# The cubic permittivity term in the scale length of a bulk channel

Dear colleague,

Two gate oxides with the same capacitance per area can screen the channel differently from source and drain. The difference sits in the scale length $L$ of the gate stack. For a depletion depth $W$ and an oxide of thickness $t$, I derive here

$$
L = W+T+\frac{\pi^2T^3}{3(W+T)^2}\left[\left(\frac{\epsilon_{ox}}{\epsilon_s}\right)^2-1\right]+\dots ,\qquad T=\frac{\epsilon_s}{\epsilon_{ox}}\,t .
$$

Here $\epsilon_{ox}$ and $\epsilon_s$ are the relative permittivities of oxide and silicon. The capacitance per area of the oxide is $\epsilon_0\epsilon_{ox}/t=\epsilon_0\epsilon_s/T$, so "fixed electrical thickness" means fixed $T$. The first two terms then do not change with the oxide, and the third grows with its permittivity.

## 1. Premises and conventions

Let $x$ point from the interface into the silicon and $y$ from source to drain. The oxide fills $-t<x<0$, the depleted silicon fills $0<x<W$, and the channel runs over $0<y<L_g$. Nothing depends on the third coordinate. I assume the following.

1. Both permittivities are constant and isotropic.
2. All charge is fixed and depends on $x$ alone. Mobile charge is left out, which makes this a subthreshold model.
3. The gate plane $x=-t$ is an equipotential. The plane $x=W$ is held at the body potential, with the same $W$ at every $y$.
4. The potential is prescribed on the end faces $y=0$ and $y=L_g$, through both layers.
5. The oxide is thinner than the depletion region, $t<W$.

Let $\psi(x,y)$ be the potential, and let $\psi_\infty(x)$ be the solution of the one-dimensional problem with the same charge and the same gate and body potentials. Their difference $\varphi=\psi-\psi_\infty$ carries the influence of source and drain. The fixed charge cancels in it, so that

$$
\frac{\partial^2\varphi}{\partial x^2}+\frac{\partial^2\varphi}{\partial y^2}=0\quad\text{in each layer},\qquad \varphi(-t,y)=\varphi(W,y)=0 .
$$

At $x=0$ both $\varphi$ and $\epsilon\,\partial\varphi/\partial x$ are continuous. Any fixed interface charge has cancelled as well.

## 2. Modes and the meaning of the scale length

Insert a product $\varphi=X(x)Y(y)$. Separation gives $X''=-k^2X$ and $Y''=k^2Y$ with a common constant $k^2$. The transverse problem, with its interface condition included, reads

$$
(\epsilon X')'+k^2\epsilon X=0,\qquad X(-t)=X(W)=0 .
$$

Multiply by $X$ and integrate by parts over both layers. The outer boundary terms vanish because $X$ does, and the interface terms cancel because $X$ and $\epsilon X'$ are continuous. What remains is

$$
k^2=\frac{\int_{-t}^{W}\epsilon X'^2\,dx}{\int_{-t}^{W}\epsilon X^2\,dx}>0 .
$$

The numerator cannot vanish, since a constant $X$ that is zero at the ends is zero throughout. Hence every $k$ is real, and we may take it positive.

This is a regular Sturm–Liouville problem with a positive, piecewise constant coefficient $\epsilon$. Its eigenvalues are therefore simple and can be ordered, $k_1<k_2<\dots$, and its eigenfunctions $X_n$ form a complete set with weight $\epsilon$. For square-integrable end-face data,

$$
\varphi(x,y)=\sum_{n}X_n(x)\,\frac{a_n\sinh[k_n(L_g-y)]+b_n\sinh(k_ny)}{\sinh(k_nL_g)} ,
$$

where $a_n$ and $b_n$ are the expansion coefficients of $\varphi$ on the source and drain faces. In the middle of the channel, $\sinh(k_nL_g/2)/\sinh(k_nL_g)=1/[2\cosh(k_nL_g/2)]$, so

$$
\varphi(x,L_g/2)=\sum_n\frac{a_n+b_n}{2\cosh(k_nL_g/2)}\,X_n(x) .
$$

The factor of a higher mode divided by that of the first tends to zero as $L_g$ grows. If $a_1+b_1\neq0$, the first mode thus governs the long-channel limit. I define the scale length by

$$
L=\frac{\pi}{k_1},
$$

so the first-mode part of the influence of one end decays as $e^{-\pi y/L}$ with distance $y$ from it, once the other end is far away.

## 3. The equation for the scale length

The solutions that vanish at the outer planes are

$$
X=A\sin[k(x+t)]\ \ (-t<x<0),\qquad X=B\sin[k(W-x)]\ \ (0<x<W).
$$

Continuity of $X$ and of $\epsilon X'$ at $x=0$ demands

$$
A\sin kt=B\sin kW,\qquad \epsilon_{ox}A\cos kt=-\epsilon_sB\cos kW .
$$

A nonzero pair $(A,B)$ exists if and only if the determinant of this linear system vanishes:

$$
D(k)=\epsilon_s\sin kt\,\cos kW+\epsilon_{ox}\cos kt\,\sin kW=0 .
$$

We need its smallest positive root. For $0\le k<\pi/(2t)$ define

$$
F(k)=kW+\arctan\!\left(\frac{\epsilon_s}{\epsilon_{ox}}\tan kt\right).
$$

The addition theorem for the sine gives

$$
D(k)=\epsilon_{ox}\cos kt\,\sqrt{1+\left(\frac{\epsilon_s}{\epsilon_{ox}}\right)^2\tan^2kt}\;\sin F(k).
$$

The factors before $\sin F$ are positive in this interval, so $D=0$ means $F=n\pi$ with an integer $n$. Both terms of $F$ increase with $k$. The function starts at $F(0)=0$ and tends to $\pi W/(2t)+\pi/2$ at the upper end. By premise 5 this limit exceeds $\pi$. The value $\pi$ is therefore reached once, and it is the first positive multiple of $\pi$ that $F$ meets. With $k_1=\pi/L$,

$$
\frac{\pi W}{L}+\arctan\!\left(\frac{\epsilon_s}{\epsilon_{ox}}\tan\frac{\pi t}{L}\right)=\pi .
$$

No expansion has been made up to this point.

## 4. The expansion

Write $r=\epsilon_{ox}/\epsilon_s$, so $t=rT$, and set $u=\pi T/L$. Multiplying the last equation by $L/\pi$ gives

$$
L=W+\frac{L}{\pi}\,G(u),\qquad G(u)=\arctan\!\left(\frac{\tan ru}{r}\right).
$$

I now hold $r$ and $W$ fixed and let $T$ go to zero. Since $G\ge0$, we have $L\ge W$ and hence $u\le\pi T/W$. Both $u=\pi T/L$ and $ru=\pi t/L$ thus become small together.

The argument of the arctangent is

$$
z=\frac{\tan ru}{r}=u+\frac{r^2u^3}{3}+\frac{2r^4u^5}{15}+O(u^7).
$$

Its powers are $z^3=u^3+r^2u^5+O(u^7)$ and $z^5=u^5+O(u^7)$. Insert them in $\arctan z=z-z^3/3+z^5/5+O(z^7)$ and collect:

$$
G(u)=u+\frac{r^2-1}{3}u^3+\left(\frac{2r^4}{15}-\frac{r^2}{3}+\frac15\right)u^5+O(u^7).
$$

The last bracket factors into $(r^2-1)(2r^2-3)/15$. Putting $u=\pi T/L$ back gives

$$
L=W+T+\frac{\pi^2T^3(r^2-1)}{3L^2}+\frac{\pi^4T^5(r^2-1)(2r^2-3)}{15L^4}+O(T^7).
$$

The right side still contains $L$. Let $S=W+T$. The equation itself shows that $L=S+O(T^3)$, and therefore $L^{-2}=S^{-2}+O(T^3)$. Replacing $L$ by $S$ in the cubic term changes the result at order $T^6$, and doing so in the quintic term changes it at order $T^8$. Hence

$$
L=S+\frac{\pi^2T^3(r^2-1)}{3S^2}+\frac{\pi^4T^5(r^2-1)(2r^2-3)}{15S^4}+O(T^6).
$$

The first two terms are the result stated at the start. The third shows that the first correction to it is of fifth order in $T$.

## 5. Where the two parts of the cubic term come from

The silicon sees the oxide through the ratio of $X$ to its slope just inside the silicon. From the oxide solution, $X(0)=A\sin kt$ and $X'(0^+)=rkA\cos kt$, so

$$
\ell=\frac{X(0)}{X'(0^+)}=\frac{\tan kt}{rk}=T\left[1+\frac{(kt)^2}{3}+\dots\right].
$$

For a potential that does not vary along the channel, $k\to0$ and $\ell=T$. For the lateral mode, $\ell$ is longer, and the excess depends on the physical thickness $t$. This is the part with $r^2$, because $T^3r^2=Tt^2$.

The remaining part, with $-1$, comes from the arctangent: $\arctan(k\ell)=k\ell-(k\ell)^3/3+\dots$. It expresses the curvature of the sine in the silicon. To cubic order it contains $T$ but not $t$ separately, so it drops out when two oxides are compared at equal $T$.

## 6. The penalty at fixed electrical thickness

Take oxides A and B with permittivities $\epsilon_A<\epsilon_B$ and the same $T$ and $W$. Their thicknesses are $t_A=\epsilon_AT/\epsilon_s$ and $t_B=\epsilon_BT/\epsilon_s$. Subtracting the two expansions gives

$$
\Delta L=L_B-L_A=\frac{\pi^2T^3}{3(W+T)^2}\,\frac{\epsilon_B^2-\epsilon_A^2}{\epsilon_s^2}+O(T^5)
=\frac{\pi^2T\,(t_B^2-t_A^2)}{3(W+T)^2}+O(T^5).
$$

The second form names the cause: at equal capacitance, the oxide with the higher permittivity is physically thicker.

The sign of this penalty does not rest on the expansion. For $0<s<\pi/2$,

$$
\frac{d}{ds}\,\frac{\tan s}{s}=\frac{s-\sin s\cos s}{s^2\cos^2s}>0,
$$

because $\sin s\cos s=\tfrac12\sin2s<s$. At fixed $k$ and $T$, the quantity $\tan(rkT)/r$ therefore increases with $r$, and so does $F$. Let $k_B$ be the root for oxide B, with $t_B<W$. At this $k_B$ the function $F$ of oxide A is still below $\pi$, so its root $k_A$ is larger. This means $L_A<L_B$.

The case $r=1$ divides the two signs of the correction. There $G(u)=u$ and $L=W+T$ without any higher terms. Within premise 5, an oxide with $\epsilon_{ox}<\epsilon_s$ thus has $L<W+T$, and one with $\epsilon_{ox}>\epsilon_s$ has $L>W+T$.

The penalty translates into gate length. The first mode reaches the middle of the channel with the factor $1/[2\cosh(\pi L_g/2L)]$, which depends on $L_g/L$ alone. If this factor is to stay the same when A is replaced by B, the gate length must grow by the fraction $\Delta L/L_A$.

## 7. Numbers for a silicon channel

Take silicon with a depletion depth of 20 nm under a model SiO₂ layer of 1 nm. For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K). The oxide has an assumed relative permittivity of 3.9. The electrical thickness is then $T=$ 3 nm, and $W+T=$ 23 nm.

For comparison, let a second model oxide have an assumed relative permittivity of 20 and the same $T$. Its thickness is $t_B=\epsilon_BT/\epsilon_s=$ 5.13 nm. Both oxides are thinner than the depletion region, as premise 5 requires.

| Quantity | Model SiO₂ (A) | Second oxide (B) |
|---|---:|---:|
| $\pi T/L$, from the root | 0.412 | 0.404 |
| $\pi t/L$, from the root | 0.137 | 0.690 |
| Cubic term, nm | −0.149 | 0.323 |
| $L$ to cubic order, nm | 22.85 | 23.32 |
| $L$ from the root of $F=\pi$, nm | 22.86 | 23.34 |

The cubic formula gives a penalty of $\Delta L=$ 0.472 nm, and the roots give 0.481 nm. The two differ by 2.0 % of the latter. At an unchanged first-mode factor in the middle of the channel, the roots require a gate that is longer by 2.1 % for oxide B than for the model SiO₂ layer, although both have the same capacitance per area. Since they rest on assumed oxide permittivities, these figures belong to the model stacks.

The scale length rises with the oxide permittivity even though the capacitance per area stays the same, and it passes through $W+T$ at $\epsilon_{ox}=\epsilon_s$. Towards high permittivities the cubic formula falls increasingly below the root. Both are plotted against $\epsilon_{ox}$ at fixed $W=$ 20 nm, $T=$ 3 nm and $\epsilon_s=$ 11.7, so the physical thickness of the oxide grows in proportion to its permittivity.

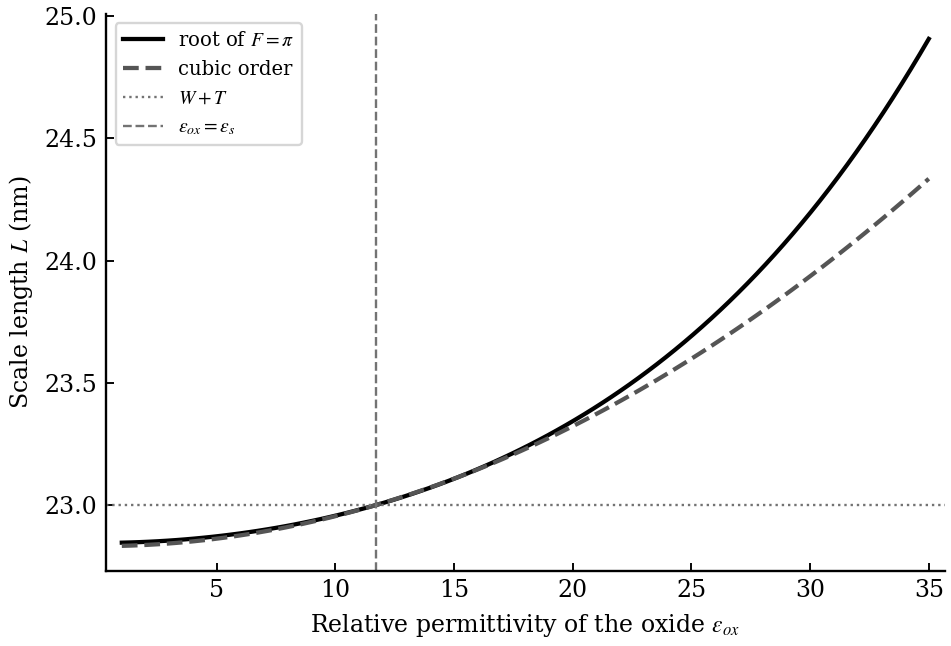

